# One lopsided state, or two taking turns?

Hydrogen stretched to 6 bohr is solved by restricted Hartree–Fock iteration in a minimal basis. At each step the left atom holds $1+z$ electrons and the right atom $1-z$. A level shift $b$ steadies the iteration by lowering the energy of the orbital that was occupied in the previous step.

**Task.** Using the shapes of the curves, assign each run one of these endings:

- **A:** the charge is shared evenly
- **B:** one lopsided state repeats at every step
- **C:** two mirror-image lopsided states alternate

If two endings remain possible for a run, plan the calculation that separates them, then predict its result.

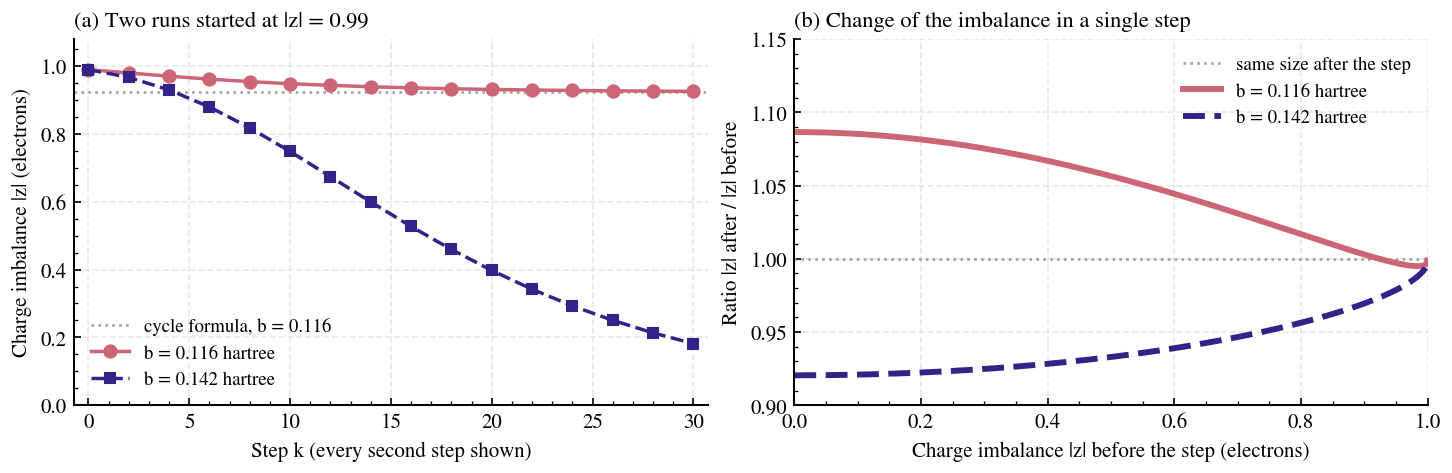

## Line of reasoning

**Dark blue.** In panel (b) the dashed curve stays below the dotted line over the whole range. Every step shrinks the imbalance, wherever the run stands. This is ending A, although the run is still on its way at step 30.

**Salmon.** The solid curve crosses the dotted line. Call the crossing $z^*$ and read it off. To its left the imbalance grows; to its right it shrinks. The run is therefore drawn to $z^*$ from either side, and the levelling-off in panel (a) is a true limit. That excludes A, but both panels plot $|z|$, which is the same for B and C.

**The calculation.** Continue the salmon run past step 30 and print the electrons on the left atom, with $z$ keeping its sign:

| Ending | Step 30 | Step 31 | Step 32 |
|---|---|---|---|
| B | $1 \pm z^*$ | $1 \pm z^*$ | $1 \pm z^*$ |
| C | $1 \pm z^*$ | $1 \mp z^*$ | $1 \pm z^*$ |

The odd step carries all the information. Printing every second step, as in panel (a), would give a constant number in both cases, even with the sign kept. Under C, the count jumps by $2z^*$, about 1.8 electrons, between neighbouring steps.

**The prediction.** Suppose B were true. The state would then reproduce itself at $b = 0.116$ hartree. A larger shift only lowers its occupied orbital further and leaves the orbital's shape alone, so the same state would also reproduce itself at $b = 0.142$ hartree. The dashed curve would have to pass through exactly 1 at $z^*$.

Go straight down from the salmon crossing to the dashed curve: it lies about 3% below 1. B fails, and the printout should show C.

The alternation belongs to the solver, not to charge moving in a real molecule. For other molecules, the printout test carries over if whole density matrices replace the charge on one atom. Once every second step gives the same matrix, compare two neighbouring steps: a single repeated state gives equal matrices, a two-step cycle gives different ones.